# Cube-root growth of a scalloped intermetallic layer

**Student:** A layer fed by diffusion across its own thickness $h$ grows at a rate proportional to $1/h$, which integrates to a square root of time. How can diffusion give a cube root for Cu₆Sn₅ between copper and liquid solder?

**Lecturer:** Your argument holds the area open to diffusion constant. If copper travels through narrow liquid channels of fixed width between the grains, and the grains widen in proportion to $h$, that area shrinks as $1/h$. The rate then carries two factors of $1/h$.

**Student:** Define the thickness first. A scalloped layer has a different height at every point.

## Premises

**Lecturer:** Let $h$ be the volume of compound per unit area of the flat copper substrate, with $h=h_0$ at time $t=0$. The temperature is constant, and the model has six premises.

1. **Geometry.** The grains occupy regular hexagonal cells of width $w$ between opposite sides. Each grain is a column with a rounded cap, the scallop. Neighbouring columns are separated by a liquid channel, a slit of width $\delta$ and height $\ell$ centred on the cell boundary.
2. **Fixed channels.** The width $\delta$ is constant, with $\delta\ll w$. The channel walls neither take up nor release copper.
3. **Constant shape.** As the layer grows, $w=ah$ and $\ell=bh$ with constants $a$ and $b$. We take $b<1$, the caps holding part of the volume.
4. **Transport.** All copper that reaches the solder passes through the channels. There it is a dilute solute in a liquid at rest, obeys Fick's law with a constant diffusivity $D$, and has a steady profile at each instant. The substrate feeds the channels without resistance, and the grains stay seated on it as it recedes.
5. **End concentrations.** The number density of dissolved copper is $c_b$ at the foot of a channel, in local equilibrium with the metal. It is $c_t$ at the mouth, in equilibrium with the compound. The difference $\Delta c=c_b-c_t$ is positive, constant and independent of the curvature of the caps.
6. **Solder.** The liquid above the mouths is well mixed and already saturated, holds a constant amount of dissolved copper, and supplies tin freely. Copper leaving the channels precipitates on the caps as Cu₆Sn₅. Bismuth does not enter the compound.

**Student:** Premise 5 makes the liquid in a channel supersaturated with respect to the compound. Why doesn't the channel grow shut?

**Lecturer:** That it stays open is premise 2. It is an input to the model, and the result is conditional on it. The supersaturation drives the growth: with $\Delta c=0$ no copper would move.

## The open area

**Student:** Then show me that the open area shrinks, although no channel gets narrower.

**Lecturer:** A hexagon of width $w$ consists of six equilateral triangles of height $w/2$ and side $w/\sqrt3$, so its area is $\sqrt3\,w^2/2$. The grain gives up a strip of width $\delta/2$ along each side and is therefore a hexagon of width $w-\delta$. The liquid fraction of a horizontal section through the columns is

$$f=1-\frac{(w-\delta)^2}{w^2}=\frac{2\delta}{w}\left(1-\frac{\delta}{2w}\right). \tag{1}$$

To first order in $\delta/w$, and with premise 3,

$$f=\frac{2\delta}{ah}. \tag{2}$$

Wider grains have less boundary per unit area. That is the first factor of $1/h$.

**Student:** Does that depend on your hexagons?

**Lecturer:** For any pattern, $f$ is to first order $\delta$ times the boundary length per unit area. Equation (1) says that this length is $2/w$ for hexagons. For an irregular pattern, define $w$ as 2 divided by that length, and equation (2) holds whenever this $w$ equals $ah$.

## The flux and the copper balance

**Lecturer:** Let $z$ run up a channel from its foot. Fick's law and conservation of copper give $\partial c/\partial t=D\,\partial^2c/\partial z^2$. In the steady state the second derivative vanishes, so the profile is the straight line between the end values:

$$c(z)=c_b-\Delta c\,\frac{z}{\ell},\qquad j=-D\frac{dc}{dz}=\frac{D\,\Delta c}{bh}. \tag{3}$$

Here $j$ is the upward flux of atoms per unit area of channel. The lengthening path supplies the second factor of $1/h$. Per unit area of substrate the flux is

$$J=fj=\frac{2\delta D\,\Delta c}{ab\,h^2}. \tag{4}$$

**Student:** You are about to turn all of that into compound. But the channels get taller, so they should store some of the copper.

**Lecturer:** Their volume per unit area of substrate is $f\ell=2b\delta/a$, which does not contain $h$. They get taller and sparser in compensating proportion. Their mean concentration, $(c_b+c_t)/2$, is constant too, so their copper content is constant. By premise 6 the same is true of the liquid above. Every copper atom delivered thus adds to the compound.

Let $v$ be the volume of one formula unit of Cu₆Sn₅. It contains six copper atoms, so each adds a volume $v/6$:

$$\frac{dh}{dt}=\frac{v}{6}\,J=\frac{K}{3h^2},\qquad K=\frac{v\,D\,\Delta c\,\delta}{ab}. \tag{5}$$

The product $v\,\Delta c$ is a pure number, so $K$ is a volume per time.

## The growth law

**Lecturer:** Multiply equation (5) by $3h^2$. The left side becomes $d(h^3)/dt$ and the right side is the constant $K$. Integration from $0$ to $t$ gives, under premises 1 to 6,

$$\boxed{\,h(t)=\left(h_0^3+Kt\right)^{1/3}\,} \tag{6}$$

**Student:** That is not proportional to $t^{1/3}$.

**Lecturer:** It approaches $(Kt)^{1/3}$ for $t\gg t_0$, where $t_0=h_0^3/K$. The slope on logarithmic axes is

$$s=\frac{d\ln h}{d\ln t}=\frac{t}{h}\,\frac{K}{3h^2}=\frac{t}{3(t+t_0)}, \tag{7}$$

which rises toward $1/3$ from below. The quantity linear in time from the start is $h^3$. We keep $h_0$ finite because premise 2 requires $ah_0\gg\delta$.

## Objections

**Student:** You used a steady profile in a channel whose height keeps changing. Is that consistent?

**Lecturer:** Compare the time scales. At fixed $\ell$, a departure from the straight line vanishes at both ends, so it is a Fourier sum of terms $\sin(m\pi z/\ell)$ with $m=1,2,\dots$ The diffusion equation makes each decay as $\exp(-m^2\pi^2Dt/\ell^2)$. The slowest has the decay time $\tau=\ell^2/(\pi^2D)$. Using $dh/dt=vfD\,\Delta c/(6\ell)$, the fractional growth during that time is

$$\varepsilon=\frac{\tau}{h}\frac{dh}{dt}=\frac{b\,f\,v\,\Delta c}{6\pi^2}. \tag{8}$$

The steady profile is consistent when $\varepsilon\ll1$. Since $f$ falls as the layer grows, it suffices to check this at $t=0$.

**Student:** You also dropped a term from equation (1).

**Lecturer:** Keeping it in the flux gives $d(h^3)/dt=K\,[1-\delta/(2ah)]$. Because $h\ge h_0$, the bracket lies between its initial value and 1, so

$$\left(1-\frac{\delta}{2ah_0}\right)Kt\le h^3-h_0^3\le Kt. \tag{9}$$

**Student:** Now premise 3. Grains that already cover the substrate cannot all widen.

**Lecturer:** Correct, some must disappear. The number per unit area is the reciprocal of the cell area, $2/(\sqrt3\,a^2h^2)$, so the surviving fraction is $(h_0/h)^2$, which falls as $t^{-2/3}$ at long times. Material passing from a vanishing grain to its neighbours leaves the total volume unchanged, so it adds no term to equation (5). Premise 3 prescribes how fast this coarsening proceeds.

**Student:** Then the exponent depends on that prescription.

**Lecturer:** It does. Keep $\ell=bh$, but let $w=ah_0(h/h_0)^p$ with $p\ge0$. Then $f=2\delta/w$ gives $dh/dt=Kh_0^{p-1}/(3h^{1+p})$. Multiplying by $(2+p)h^{1+p}$ and integrating,

$$h^{2+p}=h_0^{2+p}+\frac{2+p}{3}\,Kh_0^{p-1}\,t. \tag{10}$$

The long-time exponent is $1/(2+p)$. Grains of fixed width have $p=0$ and give your square root. Grains of constant shape have $p=1$ and return equation (6).

**Student:** And the bismuth? Removing tin changes the composition of the liquid, yet you hold $D$ and $\Delta c$ fixed.

**Lecturer:** Take a solder layer of initial thickness $H$, with $n_L$ atoms per unit volume and bismuth atom fraction $x_0$, leaving the dilute copper out of the count. Growth removes $5(h-h_0)/v$ tin atoms per unit area from the initial $n_LH$ atoms. The number of bismuth atoms is unchanged, so their fraction becomes

$$x=\frac{x_0}{1-q},\qquad q=\frac{5(h-h_0)}{v\,n_LH}. \tag{11}$$

The composition stays near its initial value while $q\ll1-x_0$, that is, while a small share of the tin has been used.

## A numerical illustration

**Student:** Put in numbers, including your three consistency conditions.

**Lecturer:** Take a model of Cu₆Sn₅ under molten Sn–Bi at 180 °C, with $H$ = 100 µm and $x_0$ = 0.4. The following values are all assumed for that temperature, so the results belong to the model and are not data for the material.

| Assumed parameter | Value |
|---|---|
| Copper diffusivity $D$ | 2 × 10⁻⁹ m²/s |
| Concentration difference $\Delta c$ | 10¹⁹ cm⁻³ |
| Channel width $\delta$ | 2 nm |
| Volume per formula unit $v$ | 0.2 nm³ |
| Shape ratios $a$ and $b$ | 2 and 0.5 |
| Initial thickness $h_0$ | 0.2 µm |
| Atom density of the liquid $n_L$ | 3 × 10²² cm⁻³ |

Equation (5) gives $K$ = 0.00800 µm³/s, and hence $t_0$ = 1 s. Equations (2), (6) and (7) then give:

| $t$ (s) | $h$ (µm) | $w$ (µm) | $f$ (%) | $s$ |
|---|---|---|---|---|
| 0 | 0.200 | 0.400 | 1 | 0 |
| 10 | 0.445 | 0.890 | 0.450 | 0.303 |
| 80 | 0.865 | 1.73 | 0.231 | 0.329 |
| 640 | 1.72 | 3.45 | 0.116 | 0.333 |

At the start $\varepsilon$ = 1.7 × 10⁻⁷, far below 1. By equation (9), the dropped area term changes $h^3-h_0^3$ by at most 0.25 % of $Kt$. By the last row, 2.1 % of the tin has been used, and the bismuth fraction has risen to 0.405.

**Student:** Your times go up by factors of 8, so a pure cube root would double the thickness at each step.

**Lecturer:** The ratios are 1.95 and 1.99, approaching 2 as $t_0$ becomes a smaller part of $t+t_0$. With the grain width frozen at its initial value, equation (10) would give 4.14 µm after 640 s. With constant shape, 1.35 % of the grains survive to that time, the open area has shrunk by a factor of 8.62, and the layer reaches 1.72 µm.

Time $t$ runs along the horizontal axis of this logarithmic plot of the thickness, drawn for both kinds of grain with $h_0$ = 0.2 µm and $K$ = 0.00800 µm³/s. The two layers start at the same rate and separate around $t_0$ = 1 s. With constant shape, equation (6) approaches the line $(Kt)^{1/3}$ from above, while with fixed width, equation (10) steepens toward the slope $1/2$.

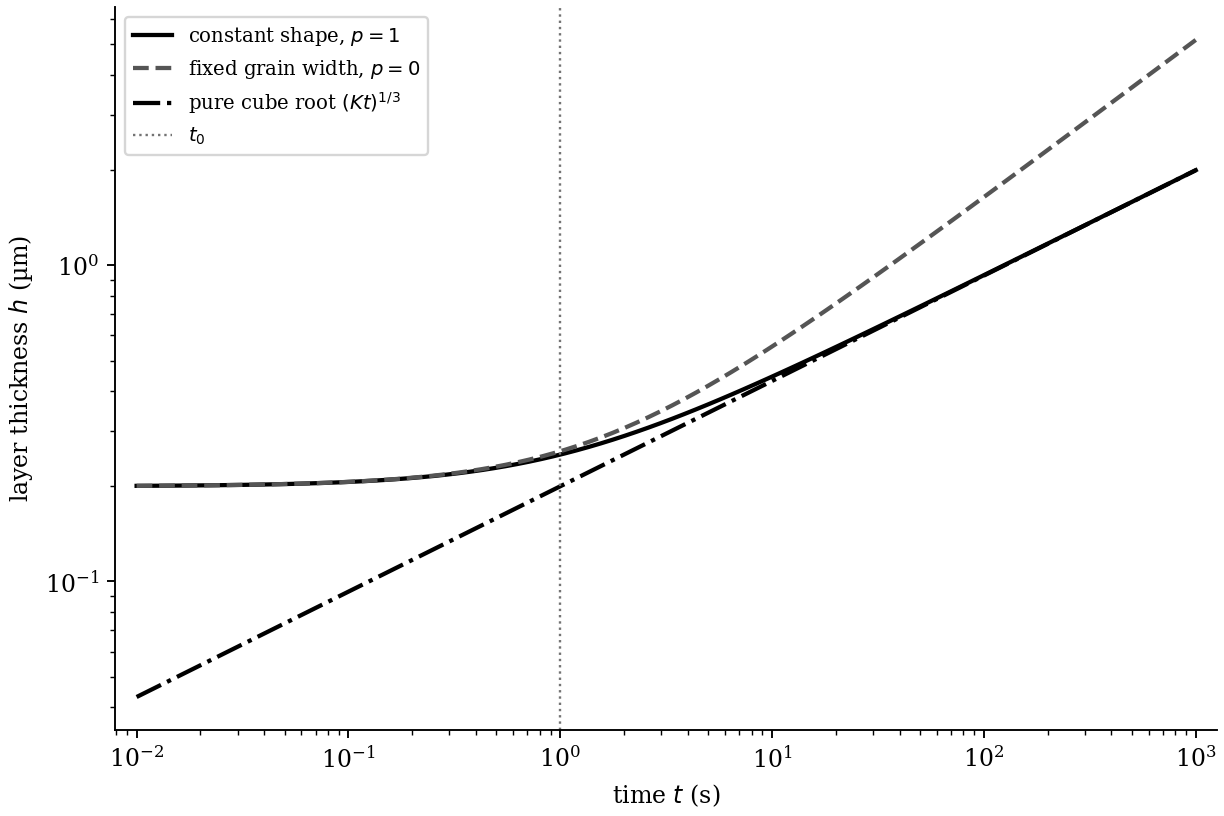

